Three-term recursion in J for Clebsch–Gordan coefficients

Conventions

Angular momenta are measured in units of ħ. Ĵ₁ and Ĵ₂ are two commuting angular momenta with fixed quantum numbers j₁ and j₂, integer or half-integer, and Ĵ = Ĵ₁ + Ĵ₂ is their sum. The product states |m₁, m₂⟩ are eigenstates of Ĵ₁z and Ĵ₂z. The coupled states |J; M⟩ are eigenstates of Ĵ² and Ĵz with eigenvalues J(J+1) and M. Both sets are orthonormal.

The states with one value of M = m₁ + m₂ span a subspace, called the block M. By the addition theorem for angular momenta, J takes in this block each of the values J₀, J₀+1, …, j₁+j₂ once, where J₀ = max(|M|, |j₁−j₂|).

The phases are those of Condon and Shortley. The ladder operators Ĵ± = Ĵx ± iĴy have non-negative matrix elements between coupled states, those of Ĵ₁ and Ĵ₂ have non-negative elements between product states, and ⟨j₁, J−j₁|J; J⟩ > 0. The Clebsch–Gordan coefficients are then real. For fixed m₁ and m₂ they are written C(J) = ⟨m₁, m₂|J; M⟩.

Statement

For J₀ ≤ J ≤ j₁+j₂,

m₁C(J) = a(J+1)C(J+1) + b(J)C(J) + a(J)C(J−1).   (1)

The coefficients are the matrix elements of Ĵ₁z between the coupled states of the block. The diagonal element is

b(J) = M[J(J+1) + j₁(j₁+1) − j₂(j₂+1)] / [2J(J+1)]   (2)

for J > 0, with b(0) = 0. The element between J and J−1 is the positive root a(J) of

a(J)² = (J² − M²)(J² − (j₁−j₂)²)((j₁+j₂+1)² − J²) / [4J²(4J² − 1)]   (3)

for J₀ < J ≤ j₁+j₂. At the ends, a(J₀) = a(j₁+j₂+1) = 0 by definition, and C(J) is zero outside the range of J.

Problems 1 to 4 prove the statement, Problem 5 obtains coefficients from it, and Problems 6 to 8 apply it to a donor spin in a magnetic field. The abbreviations are

X = Ĵ₁z,  Y = Ĵ²,  y = J(J+1),
λ₁ = j₁(j₁+1),  λ₂ = j₂(j₂+1),  d = j₁ − j₂,  s = j₁ + j₂ + 1.

Multiplying out gives

λ₁ − λ₂ = ds,  λ₁ + λ₂ = (s² + d² − 1)/2.   (4)

Problem 1. Two double commutators

Show that within the block M

[Y, [Y, X]] = 2(YX + XY) − 2M(Y + ds),   (5)

[X, [X, Y]] = Y − λ₁ − λ₂ − 2MX + 2X².   (6)

Solution. X and Y commute with Ĵz, so each maps the block into itself, and Ĵz may be replaced there by M.

Put V = Ĵ₁. Its Cartesian components obey [Ĵₖ, Vₗ] = iεₖₗₙVₙ, with summation over repeated indices. This gives Ĵ×V + V×Ĵ = 2iV and

[Y, V] = i(V×Ĵ − Ĵ×V) = −2(V + i Ĵ×V).

Since Y commutes with Ĵ, a second commutation yields

[Y, [Y, V]] = −2[Y, V] − 2i Ĵ×[Y, V] = −2[Y, V] + 4i Ĵ×V − 4 Ĵ×(Ĵ×V).

The k component of the double cross product is ĴₗĴₖVₗ − YVₖ. Interchanging Ĵₗ and Ĵₖ with their commutator gives

Ĵ×(Ĵ×V) = Ĵ(Ĵ·V) + i Ĵ×V − YV.

The terms in Ĵ×V cancel on substitution, and

[Y, [Y, V]] = 2(YV + VY) − 4Ĵ(Ĵ·V).

Squaring Ĵ₂ = Ĵ − Ĵ₁ shows that 2Ĵ·V = Y + λ₁ − λ₂ = Y + ds. The z component of the last equation is therefore (5).

For (6), write Ĵ₂z = M − X and expand the square of the sum:

Y = λ₁ + λ₂ + 2X(M − X) + W,  W = Ĵ₁₊Ĵ₂₋ + Ĵ₁₋Ĵ₂₊.

The terms before W commute with X. A commutation with X multiplies the first term of W by +1 and the second by −1, so two commutations restore W. Hence [X, [X, Y]] = W = Y − λ₁ − λ₂ − 2X(M − X), which is (6).

Problem 2. Tridiagonal form and diagonal elements

Show that X connects a coupled state J with no states other than J and J±1, and that its diagonal elements are given by (2).

Solution. Write X(J′, J) = ⟨J′; M|X|J; M⟩ and y′ = J′(J′+1). The operator Y is diagonal in this basis. For J′ ≠ J the matrix element of (5) is

[(y − y′)² − 2(y + y′)] X(J′, J) = 0.

Use y − y′ = (J − J′)(J + J′ + 1) and 2(y + y′) = (J + J′ + 1)² + (J − J′)² − 1. The bracket then factorises:

[(J + J′ + 1)² − 1][(J − J′)² − 1] X(J′, J) = 0.

Two different non-negative values have J + J′ > 0, so the first factor is positive. An off-diagonal element therefore vanishes unless |J − J′| = 1.

For J′ = J the left side of (5) has zero expectation value, and

0 = 4y X(J, J) − 2M(y + ds).

For J > 0 this gives

X(J, J) = (M/2)(1 + ds/y) = b(J),   (7)

which is (2). For J = 0, write X = −i[Ĵx, Ĵ₁y]. The Hermitian operator Ĵx annihilates the state |0; 0⟩, so the expectation value of this commutator is zero, and b(0) = 0.

Problem 3. Magnitude of the off-diagonal elements

Let α(J) = X(J−1, J), with α(J₀) = α(j₁+j₂+1) = 0. Show that α(J)² equals the right side of (3) for J₀ < J ≤ j₁+j₂.

Solution. The matrix of X is real and symmetric, because the Clebsch–Gordan coefficients are real. Take the diagonal element of (6) in a state with J > 0. The left side is X²Y − 2XYX + YX², with diagonal element

2 Σ (y − y′) X(J′, J)² = 4Jα(J)² − 4(J+1)α(J+1)².

The sum runs over J′, and y − y′ equals 2J for J′ = J−1 and −2(J+1) for J′ = J+1. On the right side of (6), the diagonal element of X² is α(J)² + b² + α(J+1)², where b = b(J). Collecting terms gives

(4J − 2)α(J)² − (4J + 6)α(J+1)² = y − λ₁ − λ₂ − 2b(M − b).

By (7), 2b(M − b) = (M²/2)(1 − d²s²/y²). Multiply the equation by (2J+1)/2, use (4), and define u(J) = (4J² − 1)α(J)². The left side becomes a simple difference:

u(J) − u(J+1) = ¼(2J+1)[2y + 1 − s² − d² − M² + M²d²s²/y²].   (8)

Each term on the right is itself a difference, since

(J+1)⁴ − J⁴ = (2J+1)(2y+1),
(J+1)² − J² = 2J+1,
1/J² − 1/(J+1)² = (2J+1)/y².

Thus (8) is solved by

u(J) = ¼[−J⁴ + (s² + d² + M²)J² + M²d²s²/J²] + constant.

The condition u(s) = 0 at the upper end fixes the constant as −¼(M²d² + M²s² + d²s²). With this value the expression factorises:

u(J) = (J² − M²)(J² − d²)(s² − J²)/(4J²).

Equation (8) determines u(J) from u(J+1) at every step from J = s−1 down to J = J₀+1, so this solution is unique. In that range J ≥ 1, and division by 4J² − 1 gives (3). Every factor in (3) is positive there, so none of these α(J) vanishes.

Problem 4. The sign and the recursion

Show that α(J) = +a(J) with the stated phases, and deduce (1).

Solution. Let t(J, M) be the coefficient of |J; M⟩ on the product state with the largest m₁ in the block. That state is |j₁, M−j₁⟩ for M ≥ d and |M+j₂, −j₂⟩ for M ≤ d. The first step is to show that t(J, M) > 0.

For M = J this is the phase convention. To pass from M to M−1 within the multiplet, distinguish two cases, which cover all steps because M − d is an integer.

If M−1 ≥ d, project Ĵ₋|J; M⟩ on |j₁, M−1−j₁⟩. The operator Ĵ₁₋ contributes nothing, since it cannot produce m₁ = j₁. The operator Ĵ₂₋ contributes a positive multiple of t(J, M), and the projection is also a positive multiple of t(J, M−1).

If M ≤ d, project Ĵ₊|J; M−1⟩ on |M+j₂, −j₂⟩. The operator Ĵ₂₊ contributes nothing, since it cannot produce m₂ = −j₂. The operator Ĵ₁₊ contributes a positive multiple of t(J, M−1), and the projection is also a positive multiple of t(J, M).

In both cases the sign is preserved, so every t(J, M) is positive.

Now choose signs η(J) = ±1, one after another, such that all elements next to the diagonal are positive in the basis η(J)|J; M⟩. After a sufficiently large constant is added to the diagonal, the matrix of X is non-negative and irreducible. By the Perron–Frobenius theorem, the eigenvector of its largest eigenvalue has components of one sign. This eigenvector is the product state with the largest m₁, and its components are η(J)t(J, M). All η(J) are therefore equal, and the α(J) were positive in the original basis. Hence

Ĵ₁z|J; M⟩ = a(J+1)|J+1; M⟩ + b(J)|J; M⟩ + a(J)|J−1; M⟩.   (9)

Multiply (9) from the left by ⟨m₁, m₂|. Acting to the left, Ĵ₁z gives m₁, and the result is (1). The list of the C(J) is thus an eigenvector of the tridiagonal matrix, and the eigenvalues are the values of m₁ in the block.

Problem 5. Coefficients and 3j symbols

(a) Show that (1), with normalisation and a positive C(j₁+j₂), determines all C(J). Find them for j₁ = 3/2, j₂ = 1, m₁ = 1/2, m₂ = 0.

(b) Let w(J) be the 3j symbol with upper row j₁, j₂, J and lower row m₁, m₂, −M, defined by C(J) = (−1)^(j₁−j₂+M) √(2J+1) w(J). With Q(J) = √[(J² − M²)(J² − d²)(s² − J²)], show that for the J > 0 of the block

J Q(J+1)w(J+1) + (2J+1)[(m₂ − m₁)y + Mds]w(J) + (J+1)Q(J)w(J−1) = 0.   (10)

Solution. (a) The multiplet J = j₁+j₂ arises from |j₁, j₂⟩ by repeated application of Ĵ₁₋ + Ĵ₂₋, which reaches each product state with a positive coefficient. Hence C(j₁+j₂) > 0. At this J the term in C(J+1) is absent, so (1) gives C(J−1). Each further step downward gives the next coefficient, because a(J) ≠ 0 for J > J₀. The common factor follows from Σ C(J)² = 1, the norm of the product state.

In the example M = 1/2, and J takes the values 1/2, 3/2 and 5/2. Equations (2) and (3) give

b(1/2) = 5/6,  b(3/2) = 11/30,  b(5/2) = 3/10,
a(3/2) = √5/3,  a(5/2) = 3/5.

Put C(5/2) = N. Equation (1) at J = 5/2 gives C(3/2) = N/3, and at J = 3/2 it gives C(1/2) = −√5 N/3. The remaining equation, at J = 1/2, is satisfied by these values. The squares add to 5N²/3, so

C(5/2) = √(3/5),  C(3/2) = √(1/15),  C(1/2) = −√(1/3).

(b) The phase factor does not depend on J and cancels from (1). By (3),

a(J+1)√(2J+3) = Q(J+1)/[2(J+1)√(2J+1)],
a(J)√(2J−1) = Q(J)/[2J√(2J+1)].

These relations include the ends, where Q(J₀) = Q(s) = 0. Multiply (1) by 2J(J+1)√(2J+1) and use 2y(b − m₁) = (m₂ − m₁)y + Mds. This gives (10).

Problem 6. Zeeman mixing of the F levels of a donor

Model a donor as an electron spin Ŝ with S = 1/2 and a nuclear spin Î with I ≥ 1. With isotropic couplings and a field B ≥ 0 along z, take the Hamiltonian

Ĥ/h = A Ŝ·Î + B(γₑŜz − γₙÎz).   (11)

Here h is Planck's constant, A is a positive frequency, and γₑ and γₙ are positive frequencies per unit field. The total spin Ŝ + Î has quantum numbers F and m, with F = f or f−1 and f = I + 1/2. Define

B₀ = fA/(γₑ + γₙ),  x = B/B₀,  q = m/f,  p = √(1 − q²),  R = √(1 + 2qx + x²).

Show that for |m| ≤ f−1 the energies are

E±(m)/h = −A/4 − γₙBm ± fAR/2,   (12)

and that the state which starts from one F level at B = 0 contains the other with the weight

P(m) = ½[1 − (1 + qx)/R].   (13)

Solution. Take Ĵ₁ = Ŝ and Ĵ₂ = Î, so that J = F, M = m, d = 1 − f and s = f + 1. Within a block, Îz = m − Ŝz, and the Zeeman term is (γₑ + γₙ)BŜz − γₙBm. The mixing is therefore governed by the matrix (9). Equations (2) and (3) give

b(f) = q/2,  b(f−1) = −q/2,
a(f)² = (f² − m²)(2f − 1)(2f + 1)/[4f²(4f² − 1)] = p²/4.

In the basis |f; m⟩, |f−1; m⟩, with the Pauli matrices σx and σz, this reads

Ŝz = (qσz + pσx)/2.   (14)

The hyperfine operator is diagonal, with eigenvalues [F(F+1) − 3/4 − I(I+1)]/2, so Ŝ·Î = −1/4 + (f/2)σz. The block of the Hamiltonian is

Ĥ/h = −A/4 − γₙBm + (fA/2)[(1 + qx)σz + px σx].

Define the angle θ, with 0 ≤ θ < π, by R cos θ = 1 + qx and R sin θ = px. The square bracket equals R(σz cos θ + σx sin θ) and has eigenvalues ±R, which proves (12). The eigenstates are

ψ₊(m) = cos(θ/2)|f; m⟩ + sin(θ/2)|f−1; m⟩,
ψ₋(m) = −sin(θ/2)|f; m⟩ + cos(θ/2)|f−1; m⟩.

The admixed weight is sin²(θ/2) = (1 − cos θ)/2, which is (13).

Expansion at small x gives P = p²x²/4 + O(x³). For m < 0 the two F levels have equal weights at x = f/|m|, where 1 + qx vanishes. For x → ∞ the weight tends to (1 − q)/2. This limit is a squared Clebsch–Gordan coefficient: for m₁ = 1/2, equation (1) at J = f reads (1 − q)C(f) = pC(f−1), and normalisation gives C(f−1)² = (1 − q)/2.

The blocks m = ±f contain one state each. These two states are unmixed, with E/h = AI/2 ± B(γₑ/2 − γₙI).

Problem 7. A transition frequency stationary in the field

For 2−f ≤ m ≤ 0, consider ν = [E₊(m) − E₋(m−1)]/h. Let q′, p′ and R′ belong to m−1, and put δ = γₙ/(γₑ + γₙ). Show that Ŝx connects the two states, and that ν has a single minimum at positive field, where

(x + q)/R + (x + q′)/R′ = 2δ.   (15)

Solve this equation in the limit δ → 0.

Solution. In the states ψ±(m) the expectation values of σz and σx are ±cos θ and ±sin θ. Equation (14) then gives

⟨Ŝz⟩ = ±(x + q)/(2R).

Since R² = (x + q)² + p² and p > 0, this value lies strictly between −1/2 and 1/2. Each state therefore contains both electron spin directions. The spin-down part of ψ₋(m−1) and the spin-up part of ψ₊(m) share the nuclear projection m − 1/2, while the other two parts have nuclear projections m − 3/2 and m + 1/2. The matrix element of Ŝx thus consists of a single non-zero term.

By (12) and γₙB = δfAx, the frequency is

ν = (fA/2)(R + R′ − 2δx).   (16)

With dR/dx = (x + q)/R, the condition dν/dx = 0 is (15). The left side of (15) has the positive derivative p²/R³ + p′²/R′³. It rises from q + q′ < 0 at x = 0 toward 2 as x → ∞, and 0 < δ < 1. There is therefore one root, and it is a minimum of ν. At this root ⟨Ŝz⟩ of the upper state exceeds that of the lower state by δ.

The ratio (x + q)/R equals v/√(1 + v²) with v = (x + q)/p, an odd and increasing function of v. For δ = 0, equation (15) thus requires (x + q)/p = −(x + q′)/p′, or

x = −(qp′ + q′p)/(p + p′).   (17)

Problem 8. A model of the Bi donor in silicon

Describe a Bi donor in silicon by (11), with the assumed parameters I = 4.5, A = 1.5 GHz, γₙ = 7 MHz/T and an electron g factor of 2. Here γₑ = gμB/h, with μB the Bohr magneton. All numbers below are results of this model.

(a) Find the energies and the mixing of the states with even m at B = 0.2 T, and the lowest field at which a block has equal weights of the two F levels.

(b) Find the minimum of the frequency between ψ₊(−1) and ψ₋(−2), and the rise of this frequency when the field is increased from the minimum by 1 mT.

Solution. (a) With f = 5, the zero-field levels are F = 5, with 11 states, and F = 4, with 9 states. They are separated by fA = 7.50 GHz. The electron has γₑ = 27.99 GHz/T, so B₀ = 267.9 mT and x = 0.7467. The elements of Ŝz are

b(5) = m/10,  b(4) = −m/10,  a(5) = √(25 − m²)/10.

Equations (12) and (13) give:

m = 4:  E₊/h = 5.840 GHz,  E₋/h = -6.602 GHz,  P = 0.019
m = 2:  E₊/h = 5.127 GHz,  E₋/h = -5.883 GHz,  P = 0.058
m = 0:  E₊/h = 4.305 GHz,  E₋/h = -5.055 GHz,  P = 0.099
m = −2:  E₊/h = 3.302 GHz,  E₋/h = -4.047 GHz,  P = 0.142
m = −4:  E₊/h = 1.889 GHz,  E₋/h = -2.628 GHz,  P = 0.166

Equal weights occur at x = f/|m| for negative m. Among the mixed blocks this value is smallest for m = −4, where B = 5B₀/4 = 335 mT.

Compared with the blocks of positive m, those of negative m mix more strongly at high field, as the plot of the weight (13) shows for even m, with f = 5 and B₀ = 267.9 mT. Each curve starts as p²x²/4 and levels off for B ≫ B₀ at the squared Clebsch–Gordan coefficient (1 − q)/2. Only the curves with m < 0 pass through P = 1/2, the one for m = −4 at the marked field.

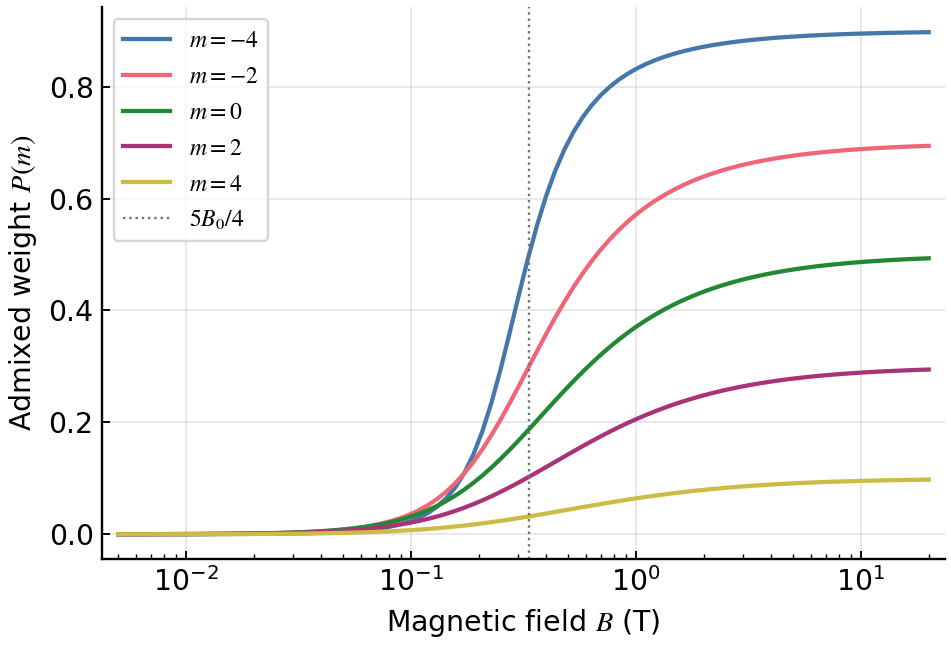

(b) Here q = −1/5, q′ = −2/5 and δ = 2.50 × 10⁻⁴. Equation (17), multiplied by B₀, gives a field of 81.25 mT. The root of (15) with δ retained lies at B = 81.32 mT, and (16) gives the minimum frequency ν = 7.150 GHz. At this field the upper state contains F = 4 with weight 0.0233, and the lower state contains F = 5 with weight 0.0233.

By (16), an increase of the field by 1 mT raises ν by 54.3 kHz. The same step changes the frequency γₑB of an uncoupled electron spin by 28.0 MHz.